# Response of the required cabinet exhaust to changes in a choked methane leak

A line feeding methane to a combustion abatement unit runs through a ventilated cabinet and has a hole in it. I want the sign and size of the change in required exhaust flow when I alter the hole, the allowed fuel fraction, a pressure, a temperature or the gas, and when I add a restrictor.

## Premises

I treat the fuel as an ideal gas of molar mass $M$ and constant heat-capacity ratio $\gamma>1$, with $R$ the gas constant. The line is a reservoir at pressure $p_0$ and temperature $T_0$, and all pressures are absolute. The hole is a converging passage of throat area $A=\pi d^2/4$. Flow up to the throat is steady, one-dimensional, adiabatic and reversible, and I multiply the resulting rate by a constant discharge coefficient $C_d$.

The cabinet draws in fuel-free air, which mixes completely with the leak without reacting. The exhaust flow $E$ is the volume of this mixture removed per unit time, measured at the cabinet pressure $p_a$ and temperature $T_a$. I require its fuel mole fraction to be at most $y$.

My baseline has $p_0$ = 10 bar, $p_a$ = 1 bar, $T_0$ = 300 K, $T_a$ = 300 K and a molecular mass of 16.04 amu. I assume $\gamma$ = 1.3, $d$ = 0.5 mm, $C_d$ = 0.8 and $y$ = 1 %. The results are those of this model.

## The result to be varied

Where the pressure has fallen to $p=rp_0$, the isentropic relations give the temperature $T=T_0r^{(\gamma-1)/\gamma}$ and the molar density $p_0r^{1/\gamma}/(RT_0)$. Energy conservation fixes the speed $u$ through $Mu^2/2=\gamma R(T_0-T)/(\gamma-1)$. Density times speed is the molar flux $p_0\psi(r)/\sqrt{MRT_0}$, where

$$\psi^2(r)=\frac{2\gamma}{\gamma-1}\left(r^{2/\gamma}-r^{(\gamma+1)/\gamma}\right).\tag{1}$$

Setting the derivative to zero locates the maximum:

$$r_*=\left(\frac{2}{\gamma+1}\right)^{\gamma/(\gamma-1)},\qquad \Phi\equiv\psi(r_*)=\sqrt{\gamma}\left(\frac{2}{\gamma+1}\right)^{(\gamma+1)/[2(\gamma-1)]}.$$

At this point $u^2=\gamma RT/M$, so the flow is sonic. A converging passage cannot accelerate the gas beyond the speed of sound. For $p_a/p_0\le r_*$ the throat therefore stays at $r_*$, and the choked molar leak rate is

$$n=\frac{C_dAp_0\Phi}{\sqrt{MRT_0}}.\tag{2}$$

For $p_a/p_0>r_*$ the throat pressure equals $p_a$, and $\psi(p_a/p_0)$ replaces $\Phi$.

The exhaust removes $p_aE/(RT_a)$ moles per unit time, so its steady fuel fraction is $x=nRT_a/(p_aE)$. The requirement $x\le y$ becomes

$$E\ge E_{\min}=\frac{nRT_a}{p_ay}=\frac{C_dA\,\Phi}{y}\,\frac{p_0}{p_a}\,T_a\sqrt{\frac{R}{MT_0}},\tag{3}$$

with the last form holding for a choked leak.

At the baseline $r_*$ = 0.546 exceeds $p_a/p_0$ = 0.10, so the leak is choked. With $\Phi$ = 0.667 I get $n$ = 16.6 mmol/s and $E_{\min}$ = 41.3 L/s. I write $Q$ for the new $E_{\min}$ divided by this baseline value.

## Predictions by reasoning

**I double the hole diameter.** The throat state is unchanged and the area is four times as large. I expect $Q=4$.

**I halve the allowed fraction.** The leak is unchanged, but each mole of fuel needs twice as many moles of exhaust. I expect $Q=2$.

**I halve the supply pressure.** The leak remains choked, so the throat keeps its temperature and speed while its density halves. I expect $Q=1/2$.

**I lower the supply to 1.5 bar.** This is below the choking threshold $p_a/r_*$ = 1.83 bar. Since $\Phi$ is the maximum of $\psi$, the requirement must fall below the proportional value $Q$ = 0.150. Differentiating (1) twice gives $r_*^2\psi''(r_*)/\Phi=-(\gamma+1)/\gamma^2$, so to second order

$$\frac{\psi(r)}{\Phi}\approx1-\frac{\gamma+1}{2\gamma^2}\left(\frac{r}{r_*}-1\right)^2 .$$

At $r$ = 0.667 this factor is 0.967, and I expect $Q\approx$ 0.145.

**I lower the cabinet pressure to 0.8 bar.** The pressure difference across the hole grows, but the choked throat does not respond and $n$ stays fixed. Each litre of exhaust now holds fewer moles, so the required volume flow rises as $1/p_a$. I expect $Q$ = 1.25.

**I warm the line, the cabinet or both to 330 K.** In a warmer line the throat speed rises as $T_0^{1/2}$ while the density falls as $T_0^{-1}$. The leak thus falls as $T_0^{-1/2}$, giving $Q$ = 0.953. A warmer cabinet leaves the leak alone and expands the exhaust in proportion to $T_a$, giving $Q$ = 1.100. Warming both multiplies the two factors, and the net effect is a rise to $Q$ = 1.049.

**I raise $\gamma$ to an assumed 1.4.** To find the sign I rewrite (1) as

$$\psi^2(r)=2\int_r^1\left(\frac{r^2}{w}\right)^{1/\gamma}dw .$$

The base $r^2/w$ is less than one, so a larger $\gamma$ raises the integrand. It then raises $\psi$ at every $r$ between 0 and 1, and with it the maximum $\Phi$. For the size I use the logarithmic derivative

$$s=\frac{d\ln\Phi}{d\ln\gamma}=\frac{\gamma}{(\gamma-1)^2}\ln\frac{\gamma+1}{2}-\frac{1}{2(\gamma-1)},$$

which is 0.352 at the baseline. To first order I expect $Q\approx1+s\,\Delta\gamma/\gamma$ = 1.027.

**I replace methane by hydrogen.** I take a molecular mass of 2.016 amu, assume $\gamma$ = 1.4 and keep $y$. The molar density in the line is independent of $M$, while the throat speed scales as $M^{-1/2}$ and supplies a factor of 2.82. Including the effect of $\gamma$, I expect $Q\approx$ 2.90.

## Calculation

I evaluate the leak rate and (3) afresh for each change, using $\psi(p_a/p_0)$ in the unchoked case.

| Change | Predicted $Q$ | $n$ (mmol/s) | $E_{\min}$ (L/s) | Calculated $Q$ |
|---|---|---|---|---|
| Diameter doubled | 4 | 66.3 | 165 | 4.000 |
| Allowed fraction halved | 2 | 16.6 | 82.7 | 2.000 |
| Supply pressure halved | 1/2 | 8.29 | 20.7 | 0.500 |
| Supply at 1.5 bar | 0.145 | 2.40 | 5.98 | 0.145 |
| Cabinet at 0.8 bar | 1.250 | 16.6 | 51.7 | 1.250 |
| Line warmed | 0.953 | 15.8 | 39.4 | 0.953 |
| Cabinet warmed | 1.100 | 16.6 | 45.5 | 1.100 |
| Both warmed | 1.049 | 15.8 | 43.3 | 1.049 |
| $\gamma$ raised | 1.027 | 17.0 | 42.4 | 1.026 |
| Hydrogen | 2.897 | 48.0 | 120 | 2.895 |

The power-law predictions are reproduced, and the three that rest on truncated expansions agree with the calculation to within 1 %.

If I leave the exhaust at its baseline volume flow, the fuel fraction becomes $x=Qy$, with $y$ the limit that applies in that row. Every row with $Q>1$ then violates its limit. The doubled hole gives 4 % and hydrogen gives 2.89 %.

## Adding a restrictor

I now put a converging restrictor upstream of the hole, with an assumed diameter of $d/2$, hence area $A_r=A/4$ for the baseline hole, and the same $C_d$. I take the valve to the burner as shut, so that the whole steady flow leaves through the hole. Between the two openings the gas comes to rest at pressure $p_1$ without exchanging heat, which returns its enthalpy, and hence its temperature, to the line value.

Let $\Psi(r)$ equal $\Phi$ for $r\le r_*$ and $\psi(r)$ for $r>r_*$. Equal molar flows through the two openings require

$$A_r\,p_0\,\Psi(p_1/p_0)=A\,p_1\,\Psi(p_a/p_1).\tag{4}$$

As $p_1$ rises, the left side stays constant or falls and the right side rises, so the solution is unique.

**Reasoning.** If both openings are choked, (4) gives $p_1=p_0/4$. The two pressure ratios are then 1/4 and 0.40, both below $r_*$, which confirms the supposition. The restrictor sets the flow, and I expect $Q=1/4$. Enlarging the hole raises the right side of (4) and lowers $p_1$, so the restrictor stays choked. I therefore expect no further change when I double the hole diameter with the restrictor held fixed.

**Calculation.** Solving (4) numerically for the baseline hole gives $p_1$ = 2.50 bar and $E_{\min}$ = 10.3 L/s. With the hole diameter doubled, $p_1$ drops to 1.09 bar and the hole is no longer choked, while $E_{\min}$ remains 10.3 L/s, against 165 L/s without the restrictor. Because $\Psi\le\Phi$, the left side of (4) cannot exceed $A_rp_0\Phi$. Equation (3) evaluated with $A_r$ in place of $A$ therefore gives an exhaust flow sufficient for a hole of any size downstream of the restrictor.

Solving (4) over a range of hole diameters shows how this bound is reached: I plot $E_{\min}$ with and without a restrictor of fixed diameter 0.25 mm, keeping the other parameters at their baseline values. Without the restrictor the requirement grows as $d^2$; with it, the requirement nearly follows that line for small holes but levels off at 10.3 L/s once the restrictor chokes, at $d$ = 0.34 mm. The hole itself ceases to be choked beyond $d$ = 0.58 mm, which leaves the flow unchanged.

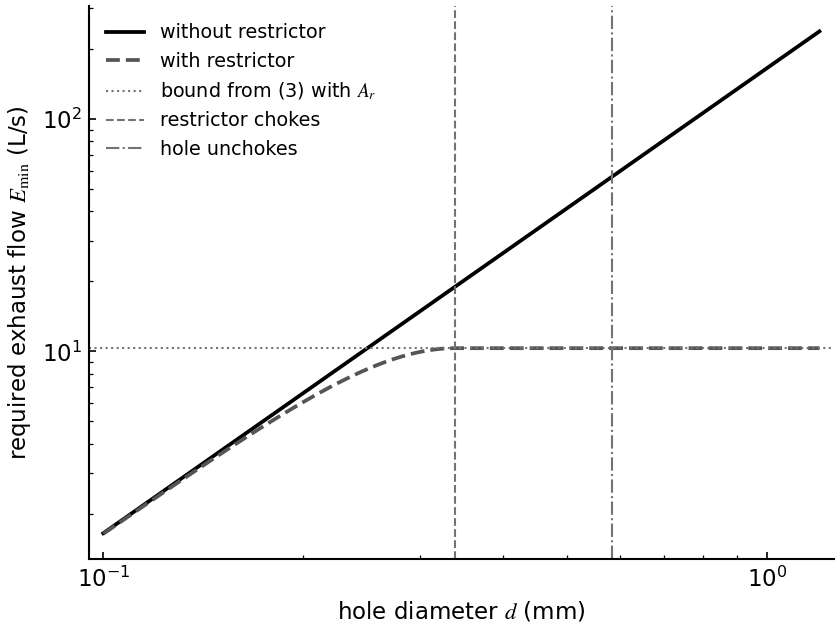

